Question

Where does the short-range LDA exchange formula for the erfc interaction come from?

I am working through a range-separated hybrid in which the Coulomb interaction between two electrons a distance s apart is split as

1/s = erfc(ωs)/s + erf(ωs)/s.

The long-range part gets Fock exchange and the short-range part gets the local density approximation (LDA). For the short-range exchange energy per electron I have, in atomic units,

ε_sr = −(3kF/4π) F(a), with a = ω/(2kF),

F(a) = 1 − (8a/3) [√π erf(1/(2a)) + (2a − 4a³) exp(−1/(4a²)) − 3a + 4a³].

How does this follow from the Fock integral? The bracket contains a³, so how can F fall off as 1/a² at large a? I would also like to see the potential that belongs to this energy, and numbers for an electron gas that models the valence electrons of silicon.

Answer

The Fock integral of a uniform gas reduces to a one-dimensional integral containing a cubic polynomial and a Gaussian. The polynomial comes from the overlap of two Fermi spheres and the Gaussian from the Fourier transform of the interaction. Your F is this integral in closed form, and both of its limits follow from the same integral.

1. Premises and conventions

(a) We use Hartree atomic units, ħ = mₑ = e = 4πε₀ = 1. Lengths are in bohr, energies in hartree, and the range parameter ω > 0 is in bohr⁻¹. The error function is erf(z) = (2/√π) ∫₀^z exp(−u²) du, and erfc = 1 − erf. The short-range interaction is

v(s) = erfc(ωs)/s.    (1)

(b) The Fourier transform is ṽ(q) = ∫ v(s) exp(−iq·s) d³s. The symbols k, q, r and s denote vectors in dot products, in sums and differences of vectors and under d³, and their lengths elsewhere.

(c) The electrons are nonrelativistic and form a three-dimensional gas of uniform density n in a neutralising background. They occupy a periodic box of volume Ω, and we take Ω → ∞ at fixed n, so that a sum over wave vectors becomes Ω ∫ d³k/(2π)³.

(d) The state is the Slater determinant in which each plane wave φ_k(r) = exp(ik·r)/√Ω with k < kF holds two electrons of opposite spin. The same determinant is used for every ω. Counting the occupied states gives

n = 2 (4π/3) kF³/(2π)³ = kF³/(3π²).    (2)

(e) The expectation value of a pair interaction in a determinant is a direct term plus an exchange term, and the latter connects orbitals of equal spin σ. The short-range exchange energy is defined as that exchange term for the interaction (1):

E_sr = −½ Σ_σ Σ_k Σ_k′ ∬ φ_k*(r) φ_k′*(r′) v(|r − r′|) φ_k′(r) φ_k(r′) d³r d³r′.    (3)

Both wave-vector sums run over occupied states. The energy per electron is ε_sr = E_sr/(nΩ). Since (3) is linear in the interaction, the short-range and long-range exchange energies add up to the Coulomb exchange energy: ε_sr + ε_lr = ε_x.

2. The Fock integral in wave-vector space

The four plane waves in (3) multiply to Ω⁻² exp[−i(k − k′)·(r − r′)]. Take s = r − r′ and r′ as integration variables. The integral over r′ gives Ω, and the integral over s gives ṽ(|k − k′|). The spin sum gives a factor 2, which cancels the ½. Hence

E_sr = −(1/Ω) Σ_k Σ_k′ ṽ(|k − k′|).

Replacing both sums by integrals and dividing by the number of electrons nΩ, we get

ε_sr = −[1/(n (2π)⁶)] ∬ ṽ(|k − k′|) d³k d³k′,    (4)

where k and k′ each range over the Fermi sphere.

3. The Fourier transform of the interaction

In erfc(ωs) = (2/√π) ∫ exp(−u²) du, taken from ωs to ∞, substitute u = st. This writes the interaction as a superposition of Gaussians:

v(s) = (2/√π) ∫_ω^∞ exp(−t²s²) dt.

The three-dimensional transform of exp(−t²s²) is a product of three one-dimensional Gaussian integrals and equals (π^(3/2)/t³) exp(−q²/(4t²)). The integrals over s and t may be interchanged by Fubini's theorem, because the integral of the absolute value is 2π ∫_ω^∞ dt/t³ = π/ω², which is finite. Therefore

ṽ(q) = 2π ∫_ω^∞ t⁻³ exp(−q²/(4t²)) dt.

Now put u = q²/(4t²), so that dt/t³ = −2 du/q². The variable u runs from q²/(4ω²) down to 0, the remaining integrand is exp(−u), and

ṽ(q) = (4π/q²) [1 − exp(−q²/(4ω²))].    (5)

As ω → 0 at fixed q this tends to the Coulomb transform 4π/q². As q → 0 at fixed ω it tends to the finite value

ṽ(0) = ∫ v(s) d³s = π/ω².    (6)

4. The overlap of two Fermi spheres

The integrand of (4) depends on k and k′ through q = k − k′. Change variables from (k, k′) to (k, q), which has unit Jacobian. At fixed q, the vector k must satisfy both |k| < kF and |k − q| < kF. The integral over k is thus the volume W(q) common to two spheres of radius kF whose centres are a distance q apart.

For q ≥ 2kF this volume is zero. For q < 2kF it is a lens made of two equal caps, joined in the plane halfway between the centres. Slice one cap into discs perpendicular to q. A disc at distance z from the centre of its sphere has area π(kF² − z²), and z runs from q/2 to kF:

W(q) = 2π ∫_(q/2)^kF (kF² − z²) dz = 2π [2kF³/3 − kF²q/2 + q³/24].

With x = q/(2kF) this becomes

W(q) = (4π/3) kF³ g(x),

g(x) = 1 − 3x/2 + x³/2 = (1 − x)²(2 + x)/2.    (7)

The factored form shows that g is positive for 0 ≤ x < 1. The end values g(0) = 1 and g(1) = 0 correspond to coinciding spheres and to touching spheres.

5. Reduction to one integral

Neither W nor ṽ depends on the direction of q, so d³q becomes 4πq² dq. By (2), (4π/3) kF³/n = 4π³. The constants in (4) then combine to 4π³ · 4π/(2π)⁶ = 1/(4π²), and

ε_sr = −[1/(4π²)] ∫₀^(2kF) q² ṽ(q) g(q/(2kF)) dq.

Insert (5), whose 1/q² cancels the q² of the volume element, and put q = 2kF x. With a = ω/(2kF) the exponent is q²/(4ω²) = x²/(4a²), so

ε_sr = −(2kF/π) ∫₀¹ g(x) [1 − exp(−x²/(4a²))] dx.    (8)

As ω → 0 the square bracket rises to 1 for each x > 0. By monotone convergence the integral tends to ∫₀¹ g dx = 1 − 3/4 + 1/8 = 3/8, which gives Dirac's exchange energy for the Coulomb interaction:

ε_x = −3kF/(4π).    (9)

Dividing (8) by (9) defines the attenuation factor F = ε_sr/ε_x:

F(a) = (8/3) ∫₀¹ g(x) [1 − exp(−x²/(4a²))] dx.    (10)

The density and the range parameter enter F through the single ratio a. The weight (8/3)g is positive and integrates to 1, while the square bracket lies between 0 and 1 and decreases as a grows. Hence 0 < F < 1, and F decreases strictly with a. At fixed ω, the short-range share of the exchange energy therefore grows with the density.

6. The closed form

Abbreviate η = exp(−1/(4a²)) and define the Gaussian moments

Iₚ = ∫₀¹ xᵖ exp(−x²/(4a²)) dx.

With the polynomial (7), equation (10) reads

F = 1 − (8/3) [I₀ − (3/2) I₁ + (1/2) I₃].    (11)

For I₀, substitute x = 2au and use the definition of the error function:

I₀ = √π a erf(1/(2a)).

For I₁, note that x exp(−x²/(4a²)) is the derivative of −2a² exp(−x²/(4a²)):

I₁ = 2a² (1 − η).

For I₃, write x³ = x² · x and integrate by parts with the same antiderivative. The boundary term is −2a²η and the remaining integral is 4a² I₁:

I₃ = −2a²η + 8a⁴ (1 − η).

The combination in (11) is then

√π a erf(1/(2a)) − 3a²(1 − η) − a²η + 4a⁴(1 − η).

The terms with η add up to (2a² − 4a⁴)η, and the polynomial terms without η are −3a² + 4a⁴. Taking out one factor of a gives the result:

ε_sr = −(3kF/4π) F(a), a = ω/(2kF),

F(a) = 1 − (8a/3) [√π erf(1/(2a)) + (2a − 4a³) exp(−1/(4a²)) − 3a + 4a³].    (12)

It holds for every n > 0 and ω > 0 under premises (a) to (e).

7. Small a: small ω or high density

Continue the polynomial g beyond x = 1, and write each integral from 0 to 1 as an integral from 0 to ∞ minus one from 1 to ∞. Over the whole half-line the three moments are √π a, 2a² and 8a⁴. Equation (11) becomes

F = 1 − (8√π/3) a + 8a² − (32/3) a⁴ + Δ(a),    (13)

Δ(a) = (8/3) ∫₁^∞ g(x) exp(−x²/(4a²)) dx.

To bound the remainder, put x = 1 + y. Then g = y²(3 + y)/2, which is positive for y > 0. Since (1 + y)² > 1 + 2y, the Gaussian is smaller than η exp(−y/(2a²)). Using ∫₀^∞ yᵖ exp(−y/b) dy = p! bᵖ⁺¹ with b = 2a², we find

0 < Δ < (4/3) η [6(2a²)³ + 6(2a²)⁴] = 64a⁶ (1 + 2a²) η.    (14)

Because of the factor η, the remainder vanishes faster than any power of a as a → 0. The expansion in powers of a therefore has no cubic term and ends at a⁴. Multiplying (13) by (9) and dropping Δ gives

ε_sr ≈ −3kF/(4π) + ω/√π − 3ω²/(2πkF) + ω⁴/(2πkF³).    (15)

The term linear in ω is independent of the density.

8. Large a: large ω or low density

In (10), expand 1 − exp(−u) = u − u²/2! + u³/3! − … with u = x²/(4a²). For any a > 0 this series converges uniformly on 0 ≤ x ≤ 1, so it may be integrated term by term. The required moments of g are

∫₀¹ x²ᵐ g(x) dx = 1/(2m + 1) − 3/[2(2m + 2)] + 1/[2(2m + 4)] = 3/[4(2m + 1)(m + 1)(m + 2)].

Since m! (m + 1)(m + 2) = (m + 2)!, the series is

F = Σ_(m≥1) (−1)ᵐ⁺¹ · 2/[(2m + 1)(m + 2)! (4a²)ᵐ]

= 1/(36a²) − 1/(960a⁴) + … .    (16)

By Taylor's theorem with remainder, u − u²/2 < 1 − exp(−u) < u for u > 0. The weight g is positive, so these inequalities survive the integration, and for every a > 0

1/(36a²) − 1/(960a⁴) < F < 1/(36a²).    (17)

To see how the growing terms of (12) disappear, expand its two transcendental pieces in powers of 1/a:

√π erf(1/(2a)) = 1/a − 1/(12a³) + …,

(2a − 4a³) η = −4a³ + 3a − 5/(8a) + 7/(96a³) + … .

The terms −4a³ + 3a cancel the polynomial −3a + 4a³ in the bracket, leaving 3/(8a) − 1/(96a³) + … . After multiplication by −8a/3, the first of these cancels the leading 1 of F and the second gives 1/(36a²), in agreement with (16). This answers your question about a³.

Multiplying (16) by (9) and using (2) in the first term gives

ε_sr = −πn/(4ω²) + kF⁵/(80πω⁴) − … .    (18)

9. The two limits from the exchange hole

The sums in (3) can also be done before the space integrals. Each wave-vector sum gives the density matrix of one spin,

γ(s) = ∫ exp(ik·s) d³k/(2π)³ = [1/(2π²)] ∫₀^kF k² [sin(ks)/(ks)] dk = (3n/2) j₁(y)/y.

Here the first integral is over the Fermi sphere, y now stands for kF s, and j₁(y) = (sin y − y cos y)/y² is the spherical Bessel function. Equation (3) turns into

ε_sr = ½ ∫ h(s) v(s) d³s, with h(s) = −2γ²/n = −(9n/2) [j₁(y)/y]².    (19)

The function h is the exchange hole. Inserting (1), using ωs = 2ay and dividing by (9) gives a second integral for the attenuation factor:

F(a) = 4 ∫₀^∞ [j₁(y)²/y] erfc(2ay) dy.    (20)

Two properties of the hole fix the leading dependence on ω at both ends. First, j₁(y)/y → 1/3 as y → 0, so h(0) = −n/2. Second, by the convolution theorem the transform of γ² is W(q)/(2π)³, so the transform of h is −g(q/(2kF)) for q < 2kF. The hole is absolutely integrable, since it is bounded by a multiple of s⁻⁴ at large s, and setting q = 0 gives the sum rule ∫ h d³s = −1.

For small ω, equation (19) gives

ε_sr − ε_x = −½ ∫ h(s) [erf(ωs)/s] d³s.

The ratio erf(ωs)/(ωs) is bounded by 2/√π and tends to that value as ω → 0. By dominated convergence and the sum rule, (ε_sr − ε_x)/ω tends to 1/√π. The linear term of (15) is thus independent of the density because the hole contains one electron at every density.

For large ω, the positive function ω²v(s) has the fixed integral π by (6), while its width shrinks as 1/ω. Acting on the bounded, continuous function h, it tends to π times a delta function. Then ω²ε_sr tends to ½ π h(0) = −πn/4. The first term of (18) is therefore the exchange energy of a contact interaction of strength π/ω².

10. The functional and its potential

For a nonuniform density, the LDA is defined by the further premise that each volume element contributes the exchange energy of a uniform gas with the local density:

E_sr[n] = ∫ n(r) ε_sr(n(r), ω) d³r.    (21)

Here kF(r) = (3π²n(r))^(1/3) and a(r) = ω/(2kF(r)), so a varies in space although ω is constant. Your hybrid adds to (21) the Fock energy (3) evaluated with erf(ωs)/s and the occupied orbitals of the system. For the uniform gas the sum is the Coulomb exchange energy for every ω, by the linearity noted in premise (e).

The integrand of (21) contains no derivatives of n, so the potential is the ordinary derivative μ_sr = d(nε_sr)/dn at fixed ω. From (2), n dkF/dn = kF/3, and consequently n da/dn = −a/3. The product rule gives

μ_sr = −(3kF/4π) [(4/3)F − (a/3)F′] = −(kF/π) G(a), with G = F − aF′/4.

When (12) is differentiated, the error function contributes a term −η/a inside the bracket and the exponential contributes +η/a. These cancel, leaving

F′ = −(8/3) [√π erf(1/(2a)) + (2a − 16a³)η − 6a + 16a³].

In the combination F − aF′/4 the a⁴ terms cancel as well, and

μ_sr = −(kF/π) G(a),

G(a) = 1 − 2√π a erf(1/(2a)) + 4a²(1 − η).    (22)

As a → 0, G tends to 1 and μ_sr tends to the Coulomb exchange potential μ_x = −kF/π. Since F′ is negative, G > F: the short-range share of the potential exceeds the short-range share of the energy.

Equation (22) can be checked directly from (4). Raising kF adds a thin shell to each of the two Fermi spheres, so d(nε_sr)/dn = −∫ ṽ(|k − k′|) d³k′/(2π)³ with k on the Fermi surface. The point k′ = k − q lies inside the sphere when the cosine of the angle between k and q exceeds x = q/(2kF), which is a solid angle 2π(1 − x). With (5) this gives

G = 2 ∫₀¹ (1 − x) [1 − exp(−x²/(4a²))] dx = 1 − 2I₀ + 2I₁,

and the moments of section 6 reproduce (22).

The restriction to equal spin populations can be lifted, because (3) is a sum of separate terms for the two spins. A spin channel of density n↑ has the same Fermi sphere as an unpolarised gas of density 2n↑ and carries half of its exchange energy. The same holds for n↓, so

E_sr[n↑, n↓] = ½ E_sr[2n↑] + ½ E_sr[2n↓],

with the same ω in both terms.

11. Numerical illustration

Model the valence electrons of silicon by an unpolarised uniform gas with an assumed density parameter rs = 2.0 bohr, where rs is defined by n = 3/(4πrs³). Take ω = 0.5 bohr⁻¹, which corresponds to a length 1/ω = 1.06 Å. All the following values belong to this model gas.

The density is n = 0.02984 bohr⁻³, or 2.01 × 10²³ cm⁻³. Equation (2) gives kF = 0.95958 bohr⁻¹, so a = 0.26053 and η = 0.02514. The pieces of the bracket in (12) are

√π erf(1/(2a)) = 1.76067,

(2a − 4a³)η = 0.01132,

−3a + 4a³ = -0.71086.

Their sum is 1.06114, and the attenuation factor is

F = 0.2628.

Numerical integration of the real-space form (20) gives 0.2628 as well.

At this value of a, the first three terms of (13) give 0.3116, which is too large by 18.6 %. Including the a⁴ term gives 0.2625. The remainder is Δ = 3.2 × 10⁻⁴, below the bound 5.7 × 10⁻⁴ from (14). The large-a inequalities (17) place F between 0.183 and 0.409.

The closed form (12) is compared in the figure with its two limiting forms, the first three terms of (13) and the leading term 1/(36a²) of (16), on logarithmic axes. It follows the first at small a and the second at large a, and lies below both. The model gas, marked at a = 0.261, falls in the crossover, where the small-a form is too large by 18.6 % and the large-a form by 55.7 %.

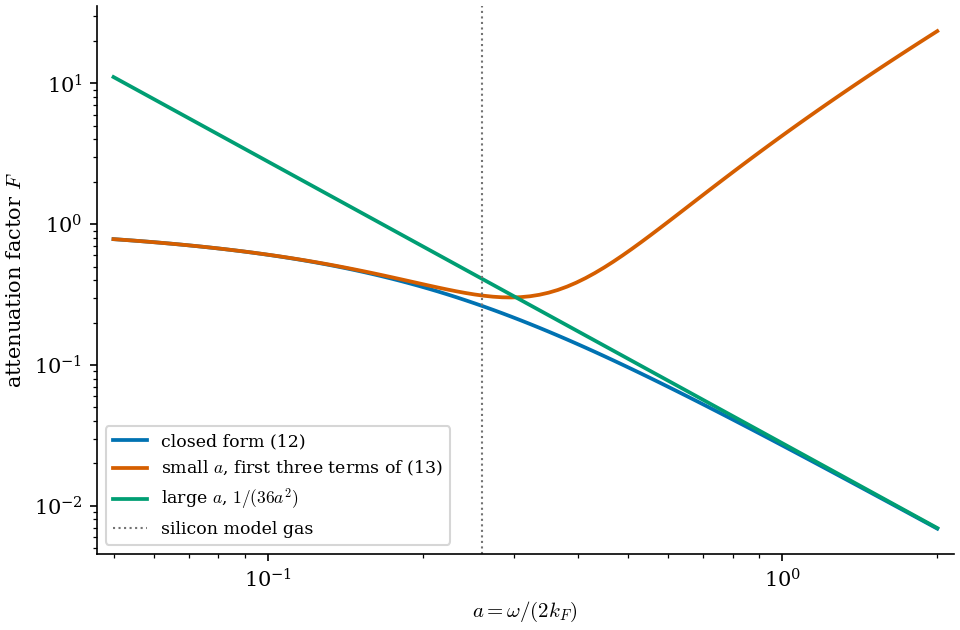

The exchange energies per electron are

Coulomb: ε_x = −0.2291 hartree = −6.23 eV,

short range: ε_sr = −0.0602 hartree = −1.64 eV,

long range: ε_lr = −0.1689 hartree = −4.60 eV.

Equation (22) gives G = 0.3473, so the short-range potential is μ_sr = −2.89 eV, against μ_x = −8.31 eV for the Coulomb interaction. In this model the short-range LDA term supplies 34.7 % of the exchange potential and 26.3 % of the exchange energy, and the long-range Fock term supplies the remaining 73.7 % of the energy.